# A thin overlayer beyond the linear law: AlAs on GaAs at 2.6 eV

An overlayer of thickness $d$ and dielectric function $\varepsilon_o$ on a substrate $\varepsilon_s$, in a gas of index 1, changes the pseudodielectric function read by an ellipsometer. To first order in $d/\lambda$,

$$\langle\varepsilon\rangle=\varepsilon_s+\frac{4\pi i d}{\lambda}\,\frac{\varepsilon_s(\varepsilon_s-\varepsilon_o)(\varepsilon_o-1)}{\varepsilon_o(\varepsilon_s-1)}\sqrt{\varepsilon_s-\sin^2\alpha}.$$

Here $\lambda$ is the vacuum wavelength and $\alpha$ the angle of incidence. The assumption examined below is the truncation at first order in $d/\lambda$. The steps locate it, derive the quadratic term and evaluate that term for a layer of 0.5 nm.

## Premises and conventions

Fields vary as $e^{-i\omega t}$, so absorption gives $\mathrm{Im}\,\varepsilon>0$. Both media are isotropic, homogeneous and nonmagnetic, the interfaces are flat and sharp, and the substrate is semi-infinite. Write

$$S=\sin^2\alpha,\quad c=\cos\alpha,\quad q=\sqrt{\varepsilon_s-S},\quad q_o=\sqrt{\varepsilon_o-S},\quad x=\frac{2\pi d}{\lambda},\quad u=\varepsilon_s-\varepsilon_o .$$

The root $q$ has positive real part. With $r_s$ the ratio of reflected to incident electric amplitudes for s polarization, $r_p$ the ratio of magnetic amplitudes for p polarization, and $\rho=r_p/r_s$, the pseudodielectric function is defined by

$$\langle\varepsilon\rangle=S+S\tan^2\alpha\left(\frac{1-\rho}{1+\rho}\right)^2 .$$

The angle satisfies $0<\alpha<90^\circ$.

## Step 1: Let the film grow

Let $\tau$ be the height above the substrate surface multiplied by $2\pi/\lambda$. The film occupies $0<\tau<x$. Let $E$ be the tangential electric field in s polarization and $H$ the tangential magnetic field in p polarization. Define

$$Y=\frac{i}{E}\frac{dE}{d\tau},\qquad Z=\frac{i}{\varepsilon H}\frac{dH}{d\tau}.$$

Both quantities are continuous across an interface. In the substrate the wave is $e^{-iq\tau}$, which gives the starting values $Y=q$ and $Z=q/\varepsilon_s$.

**Pause and predict.** Inside the film, $E''=-q_o^2E$ and $H''=-q_o^2H$. What equations do $Y$ and $Z$ obey?

Differentiating the definitions gives

$$\frac{dY}{d\tau}=i\,(Y^2-q_o^2),\qquad \frac{dZ}{d\tau}=i\left(\varepsilon_oZ^2-\frac{q_o^2}{\varepsilon_o}\right).$$

In the gas, the incident wave $e^{-ic\tau}$ and the reflected wave $e^{ic\tau}$ must match these values at the film surface, so

$$r_s=\frac{c-Y}{c+Y},\qquad r_p=\frac{c-Z}{c+Z}.$$

Inserting both into the definition of $\langle\varepsilon\rangle$ gives

$$\langle\varepsilon\rangle=S+Q^2,\qquad Q=\frac{S\,(Y-Z)}{YZ-c^2}.$$

For the bare substrate $Q=q$, and $\langle\varepsilon\rangle=\varepsilon_s$ as required. No expansion in $d/\lambda$ has been made so far.

## Step 2: Find where the assumption enters

**Pause and predict.** The linear law needs the slopes of $Y$ and $Z$ at $\tau=0$. Which terms does it then throw away?

Expand to second order, $Y=q+Y_1x+Y_2x^2$ and $Z=q/\varepsilon_s+Z_1x+Z_2x^2$. The starting values inserted into the two differential equations give the slopes, and one further differentiation gives the curvatures:

$$Y_1=iu,\qquad Y_2=-qu,$$

$$Z_1=-\frac{iug}{\varepsilon_s},\qquad Z_2=\frac{\varepsilon_o\,q\,u\,g}{\varepsilon_s^2},\qquad g=1-\frac{S}{\varepsilon_o}-\frac{S}{\varepsilon_s}.$$

Keeping $Y_1$ and $Z_1$ alone amounts to holding $Y$ and $Z$ at their substrate values on the right-hand sides of the differential equations. That is the first place where the assumption enters. The second is the map from $Y$ and $Z$ to $\langle\varepsilon\rangle$, which is a quotient followed by a square. Its linearization drops products such as $Y_1Z_1$ and the square of the first change in $Q$. A consistent quadratic term needs both groups.

## Step 3: Recover the linear law

Write $N=Y-Z$ and $D=YZ-c^2$, with expansion coefficients $N_j$ and $D_j$. The relation $QD=SN$ can be solved order by order. The two coefficients needed first are

$$D_0=\frac{S(\varepsilon_s-1)}{\varepsilon_s},\qquad D_1=\frac{iquS(\varepsilon_s+\varepsilon_o)}{\varepsilon_o\varepsilon_s^2}.$$

At first order,

$$Q_1D_0=SN_1-qD_1=iuS\,\frac{\varepsilon_o-1}{\varepsilon_o}.$$

The terms carrying a further factor $S$ cancel in this difference. Therefore

$$Q_1=iA,\qquad A=\frac{\varepsilon_s(\varepsilon_s-\varepsilon_o)(\varepsilon_o-1)}{\varepsilon_o(\varepsilon_s-1)}.$$

Squaring $Q=q+Q_1x$ and keeping the term in $x$ gives the shift $2iqAx$. With $x=2\pi d/\lambda$ this is the linear law stated at the start.

## Step 4: Derive the first correction

**Pause and predict.** At second order, $Q_2D_0=SN_2-qD_2-Q_1D_1$. Will the first two terms on the right again collapse?

They do. The coefficients are

$$N_2=-qu\left(1+\frac{\varepsilon_og}{\varepsilon_s^2}\right),\qquad D_2=\frac{\varepsilon_oq^2ug}{\varepsilon_s^2}+\frac{u^2g}{\varepsilon_s}-\frac{q^2u}{\varepsilon_s}.$$

With $q^2=\varepsilon_s-S$,

$$SN_2-qD_2=-quS\,\frac{\varepsilon_o-1}{\varepsilon_o}=iq\,Q_1D_0 .$$

Division by $D_0$, together with the value of $D_1/D_0$, yields

$$Q_2=iq\,G\,Q_1,\qquad G=1-\frac{\varepsilon_s^2-\varepsilon_o^2}{\varepsilon_o\varepsilon_s(\varepsilon_s-1)}.$$

The quadratic coefficient of $Q^2$ is $2qQ_2+Q_1^2$. Hence

$$\boxed{\langle\varepsilon\rangle=\varepsilon_s+2iqA\,x-\left[2(\varepsilon_s-S)AG+A^2\right]x^2+O(x^3)}$$

For $A\neq0$, the quadratic term divided by the linear term is

$$R=ix\left(qG+\frac{A}{2q}\right).$$

This ratio is the relative correction to the linear law.

## Step 5: Test the meaning in a simple limit

**Pause and predict.** Let $\varepsilon_o$ approach $\varepsilon_s$. What does $R$ become?

In this limit $G\to1$ and $A\to0$, so $R\to iqx$. The differential equations show why. To first order in $u$, the deviation $\eta=Y-q$ obeys $d\eta/d\tau=i(u+2q\eta)$, with the solution

$$\eta=\frac{u}{2q}\left(e^{2iq\tau}-1\right).$$

The deviation of $Z$ obeys an equation with the same factor $2iq$, so it has the same dependence on $\tau$. Both deviations are therefore their initial slopes times $(e^{2iqx}-1)/(2iq)$. Since $A\to u$ in this limit, to first order in $u$

$$\langle\varepsilon\rangle=\varepsilon_s+(\varepsilon_s-\varepsilon_o)\left(e^{2iqx}-1\right).$$

The linear law replaces $e^{2iqx}-1$ by $2iqx$. The next term of the exponential multiplies this by $1+iqx$, in agreement with $R$. In this limit the correction comes from the phase and attenuation of the round trip through the film.

## Step 6: Put in the setting

Take $d=$ 0.5 nm, a photon energy of 2.6 eV and an angle of incidence of 70°. The wavelength is 477 nm and $x=$ 0.00659.

The model of AlAs on GaAs uses assumed dielectric functions at this photon energy: for the substrate a real part of 20 and an imaginary part of 5, and for the overlayer the real value 11. The numbers below belong to this model.

**Pause and predict.** The film is far thinner than the wavelength. Is the relative correction about $x$, or larger?

The bracket in $R$ multiplies $x$, and its magnitude here is 5.20. The relative correction is therefore

$|R|=$ 3.43 %.

In this model the relative correction is thus larger than $x$.

The complete shift provides a check. For each polarization, a single film has the reflection coefficient

$$r=\frac{r_{01}+r_{12}e^{2iq_ox}}{1+r_{01}r_{12}e^{2iq_ox}},$$

where 0, 1 and 2 denote gas, film and substrate. The interface coefficients are

$$r_{01}^{s}=\frac{c-q_o}{c+q_o},\qquad r_{12}^{s}=\frac{q_o-q}{q_o+q},$$

$$r_{01}^{p}=\frac{\varepsilon_oc-q_o}{\varepsilon_oc+q_o},\qquad r_{12}^{p}=\frac{\varepsilon_sq_o-\varepsilon_oq}{\varepsilon_sq_o+\varepsilon_oq}.$$

The resulting $\rho$ goes into the definition of $\langle\varepsilon\rangle$ without expansion.

| Contribution to $\langle\varepsilon\rangle-\varepsilon_s$ | Real part | Imaginary part |
|---|---:|---:|
| Linear term | -0.3355 | 0.4673 |
| Quadratic term | -0.0139 | -0.0140 |
| Sum of the two | -0.3493 | 0.4533 |
| Complete film formula | -0.3489 | 0.4530 |

The difference between the last two rows has a magnitude below one tenth of that of the quadratic term.

## Step 7: Translate the correction into thickness

**Pause and predict.** Suppose the imaginary part of the complete shift is converted to a thickness with the linear law. Will the result be too large or too small?

The quadratic term has a negative imaginary part, while that of the linear term is positive. The complete shift is smaller in its imaginary part than the linear law predicts, so the inferred thickness is too small:

$$d_{\mathrm{lin}}=d\,\frac{\mathrm{Im}(\langle\varepsilon\rangle-\varepsilon_s)}{\mathrm{Im}(2iqAx)} .$$

The model gives $d_{\mathrm{lin}}=$ 0.485 nm for the film of 0.5 nm.

The real part behaves differently. Its linear and quadratic terms are both negative, so the quadratic term increases the magnitude of that part of the shift. One rescaled thickness in the linear law therefore cannot reproduce both parts of the two-term sum.

How does the linear law depart from the complete film formula in each part of the shift as the film grows? The plot shows both parts against $d$ at a photon energy of 2.6 eV, an angle of incidence of 70° and the same assumed dielectric functions. The complete imaginary part falls below its linear law while the complete real part becomes more negative than its own, and both gaps widen with thickness.

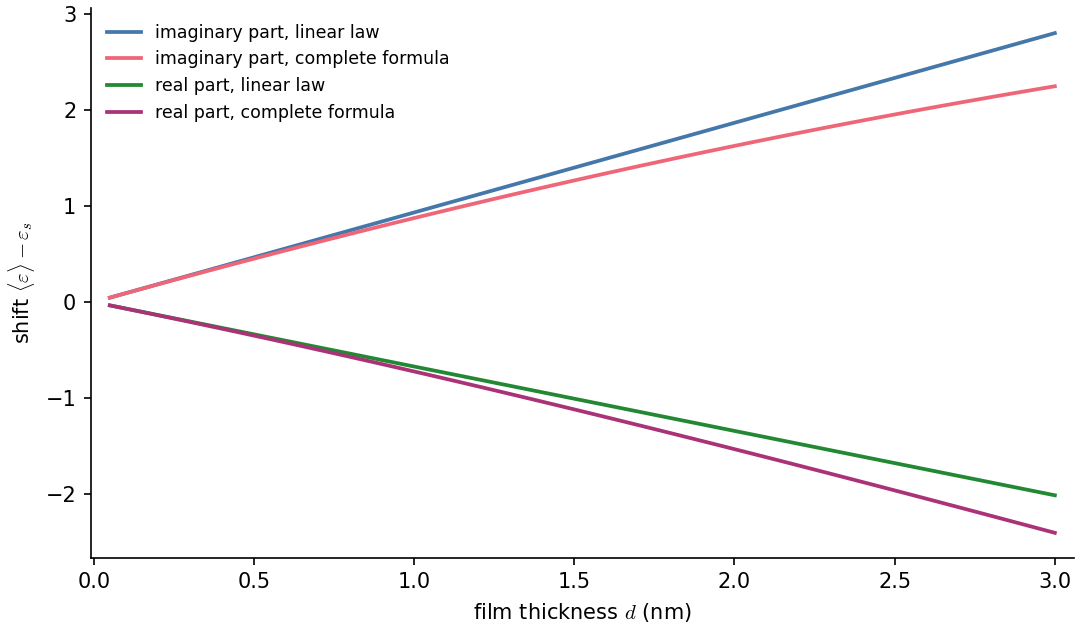

**Last question.** At what thickness does the quadratic term reach 10 % of the linear term in magnitude?

Because $|R|$ is proportional to $d$, the answer is the present thickness times the chosen fraction divided by the present $|R|$. This gives 1.46 nm at the same photon energy, angle and assumed dielectric functions.